# Appendix: Inferring the parameters of Bardeen's screened matrix element for free-electron copper

## 1. Conventions and premises

Copper is treated as a free-electron metal with one conduction electron per atom, in SI units, with elementary charge $e$ and free-electron mass $m$. The density of atoms, and of electrons, is $n$. Each atomic cell is replaced by a sphere of volume $\Omega_0=1/n=4\pi r_s^3/3$. The crystal has volume $\Omega$.

The ions are displaced by $\mathbf u_l=a\,\hat{\mathbf e}\,\exp(i\mathbf Q\cdot\mathbf R_l)$, with a real unit vector $\hat{\mathbf e}$. The matrix element $I(\mathbf Q)$ is that of the change in electron potential energy between $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf Q$, per unit amplitude $a$. It is an energy per length, and the quantity analysed is the energy

$$D(Q)=\frac{|I(\mathbf Q)|}{|\mathbf Q\cdot\hat{\mathbf e}|}.$$

The phonon energy is neglected, so that $|\mathbf k'|=|\mathbf k|$, and the electrons respond statically in the Hartree approximation.

## 2. The bare matrix element

Split each ion into two parts: a neutral cell, made of the ion and one electron spread evenly over the sphere, and an evenly charged sphere of total charge $+e$ that cancels the added electron.

**Neutral cell.** Its potential energy $V(r)$ is constant outside the sphere, so its gradient acts inside alone. Let $u_0(r)$ be the spherical solution at energy $E_0$ with $u_0'(r_s)=0$ and $u_0(r_s)=\Omega^{-1/2}$. For two solutions $\psi,\psi'$ of equal energy in the cell, the commutator of $\nabla$ with the Hamiltonian and Green's theorem give

$$\int_{\rm cell}\psi'^*(\nabla V)\psi\,d^3r=\frac{\hbar^2}{2m}\oint\left[\psi'^*\partial_r\nabla\psi-(\nabla\psi)\,\partial_r\psi'^*\right]dS .$$

On the surface, take $\psi$ and its first and second derivatives from $u_0e^{i\mathbf k\cdot\mathbf r}$, and $\psi'$ likewise from $u_0e^{i\mathbf k'\cdot\mathbf r}$. The radial equation gives $u_0''(r_s)=(2m/\hbar^2)\,W\,u_0(r_s)$ with

$$W=V(r_s)-E_0 .$$

The square bracket becomes

$$\frac{e^{-i\mathbf Q\cdot\mathbf r}}{\Omega}\left[\frac{2m}{\hbar^2}W\,\hat{\mathbf r}-\mathbf k\,(\mathbf k+\mathbf k')\cdot\hat{\mathbf r}\right].$$

The second term integrates to a multiple of $\mathbf Q\cdot(\mathbf k+\mathbf k')=k'^2-k^2=0$. The first gives $-i\mathbf Q\,W\Omega_0G(Qr_s)/\Omega$, where

$$G(x)=\frac{3(\sin x-x\cos x)}{x^3}$$

is the average of $e^{-i\mathbf Q\cdot\mathbf r}$ over the sphere, with $x=Qr_s$.

**Charged sphere.** Its potential energy for an electron has the Fourier transform $-e^2G/(\varepsilon_0Q^2)$. For this part the states are taken as plane waves, so its gradient contributes $-i\mathbf Q\,e^2G/(\varepsilon_0Q^2\Omega)$.

A displacement changes the potential by $-\mathbf u_l\cdot\nabla$ of the ionic potential. Summing over the $n\Omega$ ions gives

$$I_b(\mathbf Q)=i(\mathbf Q\cdot\hat{\mathbf e})\,G(Qr_s)\left[\frac{ne^2}{\varepsilon_0Q^2}+W\right].$$

## 3. Self-consistent screening

The bare element is now taken to depend on $\mathbf Q$ alone, also for pairs of unequal energy, and to act on plane waves. The response of the uniform gas is then diagonal in $\mathbf Q$. Let $U_b$ and $U$ be the bare and total potential energies at $\mathbf Q$. The induced electron density is $\delta n=-N_F F(y)U$, with $y=Q/2k_F$ and $N_F=3n/2E_F$ for both spins. First-order perturbation theory gives, after the angular integration,

$$F(y)=\frac1{2y}\int_0^1p\,\ln\left|\frac{p+y}{p-y}\right|dp=\frac12+\frac{1-y^2}{4y}\,\Lambda,\qquad \Lambda=\ln\left|\frac{1+y}{1-y}\right| .$$

The Hartree condition $U=U_b+(e^2/\varepsilon_0Q^2)\,\delta n$ yields $U=U_b/\epsilon(Q)$, with

$$\epsilon(Q)=1+\frac{\kappa^2}{Q^2}F(y),\qquad \kappa^2=\frac{e^2N_F}{\varepsilon_0}=\frac{4k_F}{\pi a_0},$$

where $a_0$ is the Bohr radius. The screened result is

$$D(Q)=\left|\frac{G(Qr_s)}{\epsilon(Q)}\left[\frac{ne^2}{\varepsilon_0Q^2}+W\right]\right| .$$

As $Q\to0$ with $W$ finite, $G\to1$ and $F\to1$, so

$$D(0)\equiv D_0=\frac{ne^2}{\varepsilon_0\kappa^2}=\frac n{N_F}=\frac{2E_F}{3}.$$

The limit fixes $E_F$ and carries no information on $W$. Values at finite $Q$ are needed for that.

## 4. Data

The following values were made for this exercise and rounded as data are. They stand for the output of a calculation of $D(Q)$ in the copper model. The uncertainties are independent standard uncertainties, and the $Q$ values carry none. The first entry is the limit $Q\to0$.

| $Q$ (Å⁻¹) | $D$ (eV) | uncertainty (eV) |
|---|---|---|
| 0 | 4.70 | 0.03 |
| 1.2 | 2.93 | 0.02 |
| 2.0 | 1.31 | 0.02 |

The unknowns are $E_F$, which fixes $n$, $r_s$ and $\kappa$, and the cell parameter $W$. Three data for two unknowns leave one consistency test.

## 5. Inversion

**Electron gas.** From $E_F=3D_0/2$,

$$k_F=\frac{\sqrt{3mD_0}}{\hbar},\qquad n=\frac{k_F^3}{3\pi^2},\qquad r_s=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{k_F}.$$

The data give $E_F$ = 7.050 eV, $k_F$ = 1.360 Å⁻¹, $n$ = 8.50 × 10²² cm⁻³, $r_s$ = 1.411 Å and $\kappa^2$ = 3.273 Å⁻². Both finite $Q$ lie below $2k_F$.

**Cell parameter.** Since $ne^2/\varepsilon_0=D_0\kappa^2$, a positive bracket gives for each finite $Q_i$

$$W_i=\frac{D_i\,\epsilon(Q_i)}{G(Q_ir_s)}-\frac{D_0\kappa^2}{Q_i^2}.$$

| $Q_i$ (Å⁻¹) | $G$ | $\epsilon$ | $D_0\kappa^2/Q_i^2$ (eV) | $W_i$ (eV) |
|---|---|---|---|---|
| 1.2 | 0.7412 | 3.119 | 10.68 | 1.648 |
| 2.0 | 0.3997 | 1.649 | 3.846 | 1.561 |

**Sign of the bracket.** The data are magnitudes, and $G>0$ at both points because $Q_ir_s<\pi$. A negative bracket would reverse the sign of the first term in $W_i$, giving −23.0 eV and −9.25 eV at the two $Q$. These differ from each other by 13.8 eV. The mixed choices of sign differ by 10.9 eV and 24.6 eV. Section 6 shows that the data errors cannot bridge such gaps, so the bracket is positive at both $Q$.

## 6. How the data errors carry through

Errors are carried to first order. Let $\sigma_0$ be the uncertainty of $D_0$ and $\sigma$ that of each $D_i$.

**Electron gas.** The power laws $E_F\propto D_0$, $n\propto D_0^{3/2}$ and $r_s\propto D_0^{-1/2}$ give

$$\frac{\sigma_{E_F}}{E_F}=\frac{\sigma_0}{D_0},\qquad \frac{\sigma_n}{n}=\frac32\frac{\sigma_0}{D_0},\qquad \frac{\sigma_{r_s}}{r_s}=\frac12\frac{\sigma_0}{D_0}.$$

**Cell parameter.** The direct sensitivity is

$$b_i=\frac{\partial W_i}{\partial D_i}=\frac{\epsilon(Q_i)}{G(Q_ir_s)} .$$

As $Q_i\to0$ it grows as $\kappa^2/Q_i^2$, so an error of fixed size in $D_i$ then leaves $W$ undetermined.

The datum $D_0$ acts through $\kappa^2\propto D_0^{1/2}$, $y\propto D_0^{-1/2}$ and $x\propto D_0^{-1/2}$. Two identities shorten the derivative:

$$F-y\frac{dF}{dy}=\frac{\Lambda}{2y},\qquad x\frac{dG}{dx}=\frac{3\sin x}{x}-3G .$$

The first gives $D_0\,\partial\epsilon/\partial D_0=\kappa^2\Lambda/(4yQ^2)$, and the second gives $\partial\ln G/\partial\ln D_0=\frac32[1-\sin x/(xG)]$. Hence

$$c_i=\frac{\partial W_i}{\partial D_0}=A_i-\frac{3\kappa^2}{2Q_i^2},$$

$$A_i=\frac{D_i}{D_0G}\left[\frac{\kappa^2\Lambda}{4yQ_i^2}-\frac{3\epsilon}{2}\left(1-\frac{\sin x}{xG}\right)\right],$$

with all functions taken at $Q_i$.

| $Q_i$ (Å⁻¹) | $b_i$ | $c_i$ | $b_i\sigma$ (eV) | $\lvert c_i\rvert\sigma_0$ (eV) |
|---|---|---|---|---|
| 1.2 | 4.21 | −3.21 | 0.0842 | 0.0962 |
| 2.0 | 4.13 | −2.11 | 0.0825 | 0.0632 |

Reversing the sign of the bracket reverses $b_i$ and $A_i$ and leaves the last term of $c_i$ unchanged. For every choice of signs, the magnitudes of all first-order shifts at both $Q$, for one standard uncertainty in each datum, therefore add up to at most

$$\sum_i\left[b_i\sigma+\left(|A_i|+\frac{3\kappa^2}{2Q_i^2}\right)\sigma_0\right],$$

which is 0.338 eV. Each gap found in Section 5 exceeds ten times this sum.

**Covariance.** The two estimates share the error of $D_0$. Their covariance matrix is

$$C_{ii}=b_i^2\sigma^2+c_i^2\sigma_0^2,\qquad C_{12}=c_1c_2\sigma_0^2 .$$

The difference $W_1-W_2$ has the variance $S=C_{11}+C_{22}-2C_{12}$. It equals 0.087 eV, with a standard uncertainty of 0.122 eV. The two estimates agree within one standard uncertainty, which is the consistency test.

**Combined estimate.** Write $W=wW_1+(1-w)W_2$ with a fixed weight $w$. Its variance is $w^2C_{11}+(1-w)^2C_{22}+2w(1-w)C_{12}$. Setting the derivative with respect to $w$ to zero gives

$$w=\frac{C_{22}-C_{12}}{S},\qquad \sigma_W^2=\frac{C_{11}C_{22}-C_{12}^2}{S}.$$

Here $w$ = 0.316. The estimate of $E_F$ is kept at $3D_0/2$, so its correlation with $W$ is

$$\rho=\frac{[wc_1+(1-w)c_2]\,\sigma_0}{\sigma_W},$$

which equals -0.76. A positive error in $E_F$ thus tends to accompany a negative error in $W$.

## 7. Inferred parameters

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $E_F$ (eV) | 7.050 | 0.045 |
| $n$ (cm⁻³) | 8.50 × 10²² | 8.1 × 10²⁰ |
| $r_s$ (Å) | 1.4108 | 0.0045 |
| $V(r_s)-E_0$ (eV) | 1.59 | 0.10 |

Put back into the screened matrix element, these parameters give $D$ = 2.916 eV at $Q$ = 1.2 Å⁻¹ and 1.317 eV at $Q$ = 2.0 Å⁻¹. Both lie within one standard uncertainty of the data. The values are parameters of the free-electron model, inferred under the premises of Sections 1 to 3.

The two curves merge at $D_0$ as $Q\to0$ and separate at finite $Q$, where the data lie close to the upper one. Plotted is the screened $D(Q)$ for $E_F$ = 7.050 eV, with the inferred $W$ = 1.59 eV (upper curve) and with $W=0$ (lower curve), together with the two data at finite $Q$.

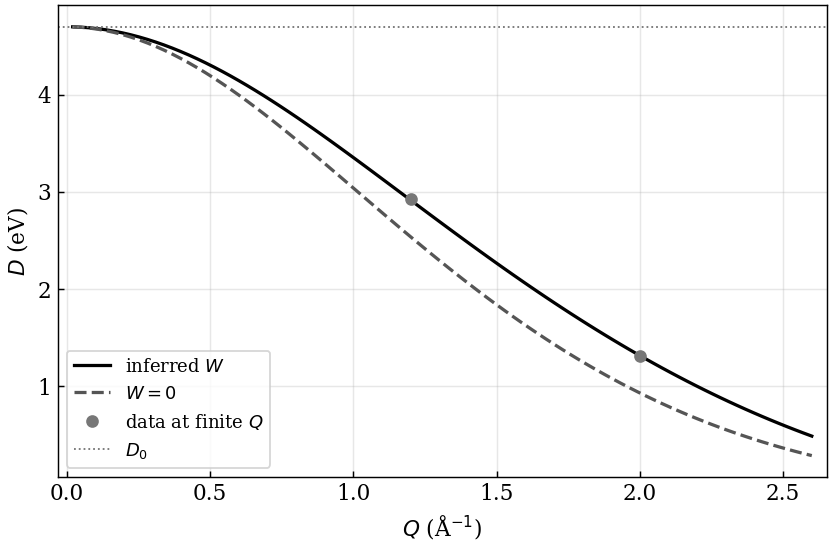

